Dear colleague,

A charge-trap cell can gain less than one volt of threshold per volt of gate step even if it traps the whole net current. One sheet of charge between two conducting barriers shows this in closed form, and the solution tells you what to extract from an incremental-pulse curve.

Take a SONOS stack with uniform injection, and let the stored electrons form a sheet of charge $-Q$ per area in the nitride. Lengths and fields are oxide-equivalent: a layer of permittivity $\varepsilon$ counts with the factor $\varepsilon_{ox}/\varepsilon$, and a field is the displacement divided by $\varepsilon_{ox}$, positive from gate to channel. The sheet lies $d_s$ from the channel and $d_g$ from the gate, with $T=d_s+d_g$. I hold the surface potential fixed during the pulses, so the voltage $V$ across the stack differs from the gate voltage $V_G$ by a constant. The tunnel and blocking fields obey $E_b-E_t=Q/\varepsilon_{ox}$ and $E_td_s+E_bd_g=V$, whence
\begin{equation}\label{fields}
E_t=\frac{V-u}{T},\qquad E_b=E_t+\frac{u}{d_g},\qquad u=\frac{Qd_g}{\varepsilon_{ox}} .
\end{equation}
The field at the channel depends on $V-u$, so $u$ is the shift of the threshold $V_T$. Electrons enter from the channel with current density $J_t$ and leave for the gate with $J_b$, both counted positive. No holes flow, and no charge moves between pulses. Perfect trapping of the net current means
\begin{equation}\label{balance}
\frac{\varepsilon_{ox}}{d_g}\frac{du}{dt}=J_t(E_t)-J_b(E_b).
\end{equation}

For the model, let both currents vanish below a common onset field $F$ and be linear above it:
\begin{equation}
J_t=g_t(E_t-F),\qquad J_b=g_b(E_b-F),\qquad g_t>g_b>0 .
\end{equation}
Start with an empty sheet and apply rectangular pulses of width $t_p$ and height $V_n=FT+n\Delta V$, with $\Delta V>0$ and $n=1,2,\dots$ During pulse $n$, equation \eqref{balance} becomes
\begin{equation}\label{ode}
\tau\frac{du}{dt}=s\,n\Delta V-u,\qquad
s=\frac{(g_t-g_b)d_g}{g_td_g+g_bd_s},\qquad
\tau=\frac{\varepsilon_{ox}T}{g_td_g+g_bd_s}.
\end{equation}
Since $0<s<1$, the shift rises while staying below $n\Delta V$. Hence $E_b\ge E_t>F$, and both barriers conduct throughout every pulse.

With $\lambda=e^{-t_p/\tau}$, the shift after pulse $n$ is $u_n=\lambda u_{n-1}+(1-\lambda)s\,n\Delta V$. For $u_0=0$ the shift and the slope $s_n=(u_n-u_{n-1})/\Delta V$ are
\begin{equation}\label{solution}
u_n=s\Delta V\left[n-\frac{\lambda(1-\lambda^n)}{1-\lambda}\right],\qquad s_n=s\,(1-\lambda^n).
\end{equation}
The pulse width sets how fast the slope reaches its plateau $s$, but does not enter $s$. The plateau tends to one as $g_b\to0$.

You should distinguish this slope from the fraction $\eta_n$ of the injected charge that stays. Integrating $J_t=g_t(n\Delta V-u)/T$ over pulse $n$ with the help of \eqref{ode} gives the injected charge $q_n$, and thus
\begin{equation}
q_n=\frac{g_t\Delta V}{T}\bigl[(1-s)\,n\,t_p+\tau s_n\bigr],\qquad
\eta_n=\frac{\varepsilon_{ox}s_n\Delta V}{d_g\,q_n}.
\end{equation}
At large $n$ this fraction falls as $1/n$ while the slope becomes constant.

For numbers, take a blocking oxide of 4 nm and pulses of 10 $\mu$s with steps of 0.5 V. The remaining parameters are assumed, so the results are the model's: a tunnel oxide of 3 nm, a nitride of 6 nm with the sheet at its centre, relative permittivities of 3.9 (oxide) and 7.8 (nitride), an onset field of 0.8 V/nm, and $g_t$ and $g_b$ of 0.5 and 0.1 A/cm$^2$ per V/nm. Then $d_s$ is 4.50 nm, $d_g$ is 5.50 nm, $\tau$ is 10.8 $\mu$s, $\lambda$ is 0.396 and $s$ is 0.6875.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $V_n$ (V) & $u_n$ (V) & $s_n$ & $\eta_n$\\
\hline
1 & 8.5 & 0.208 & 0.4153 & 0.686\\
2 & 9.0 & 0.498 & 0.5798 & 0.582\\
4 & 10.0 & 1.155 & 0.6706 & 0.427\\
8 & 12.0 & 2.525 & 0.6871 & 0.266
\end{tabular}
\end{center}

On the plateau each step raises $E_b$ by 0.0781 V/nm. To feed the added leakage, $E_t$ must rise by 0.0156 V/nm. That rise takes up $(1-s)\Delta V$ of the step, which the threshold loses.

The plot below follows $s_n$ and $\eta_n$ for this stack with $t_p$ of 10 $\mu$s, treating $n$ as continuous: the slope settles at $s$ within a few pulses, while the retained fraction keeps falling. With pulses a quarter as wide, the slope rises more slowly but approaches the same plateau of 0.6875.

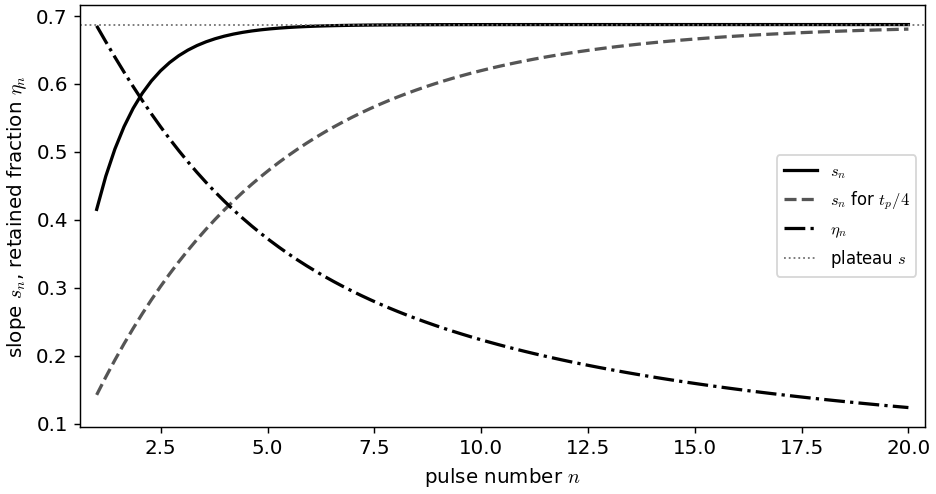

Now let $J_t$ and $J_b$ be any continuously differentiable laws with $J_t'>J_b'>0$ for all fields met in pulses $n$ and $n+1$; primes denote derivatives with respect to the oxide-equivalent fields. Let $w(t)$ be the shift in pulse $n+1$ minus that in pulse $n$, at the same time $t$ after the start of each, so that $w(0)=s_n\Delta V$ and $w(t_p)=s_{n+1}\Delta V$. By \eqref{fields} the fields differ by $\delta E_t=(\Delta V-w)/T$ and $\delta E_b=\delta E_t+w/d_g$. By the mean value theorem the currents differ by $J_t'\delta E_t$ and $J_b'\delta E_b$, with each derivative taken at an intermediate field. Subtracting the two balances \eqref{balance} gives
\begin{equation}
\theta\frac{dw}{dt}=\sigma\Delta V-w ,
\end{equation}
where $\sigma(t)$ and $\theta(t)$ are $s$ and $\tau$ of \eqref{ode} with $g_t,g_b$ replaced by $J_t',J_b'$. Integration yields
\begin{equation}\label{map}
s_{n+1}=\Lambda s_n+(1-\Lambda)\langle\sigma\rangle,\qquad
\Lambda=\exp\left(-\int_0^{t_p}\frac{dt}{\theta}\right),
\end{equation}
where $\langle\sigma\rangle$ is the mean over the pulse with the positive weight $\theta^{-1}\exp(-\int_t^{t_p}dt'/\theta)$. By continuity it equals $\sigma$ at some instant of the pulse. If the net charge step $\varepsilon_{ox}s_n\Delta V/d_g$ is the same in both pulses, then $s_n=\langle\sigma\rangle$. Writing this slope as a derivative, we have the general statement
\begin{equation}\label{general}
\frac{dV_T}{dV_G}=\left[1+\frac{T}{d_g}\,\frac{J_b'}{J_t'-J_b'}\right]^{-1}<1 .
\end{equation}
If the step changes, \eqref{map} shows that the right side of the equality exceeds $s_n$ by $(s_{n+1}-s_n)/(1-\Lambda)$. A nearly constant step means that this quantity is small in magnitude against $s_n$.

In the model the derivatives are constants, so $\Lambda=\lambda$ and \eqref{general} gives 0.6875, the plateau $s$. The excess is $s\lambda^n$, in agreement with \eqref{solution}; at the eighth pulse it is 0.060 percent of $s$. Under the premises of \eqref{general}, a constant slope $s_n$ on your curve therefore gives the ratio of the differential conductances of the two barriers:
\begin{equation}
\frac{J_b'}{J_t'}=\frac{1-s_n}{1+s_nd_s/d_g}.
\end{equation}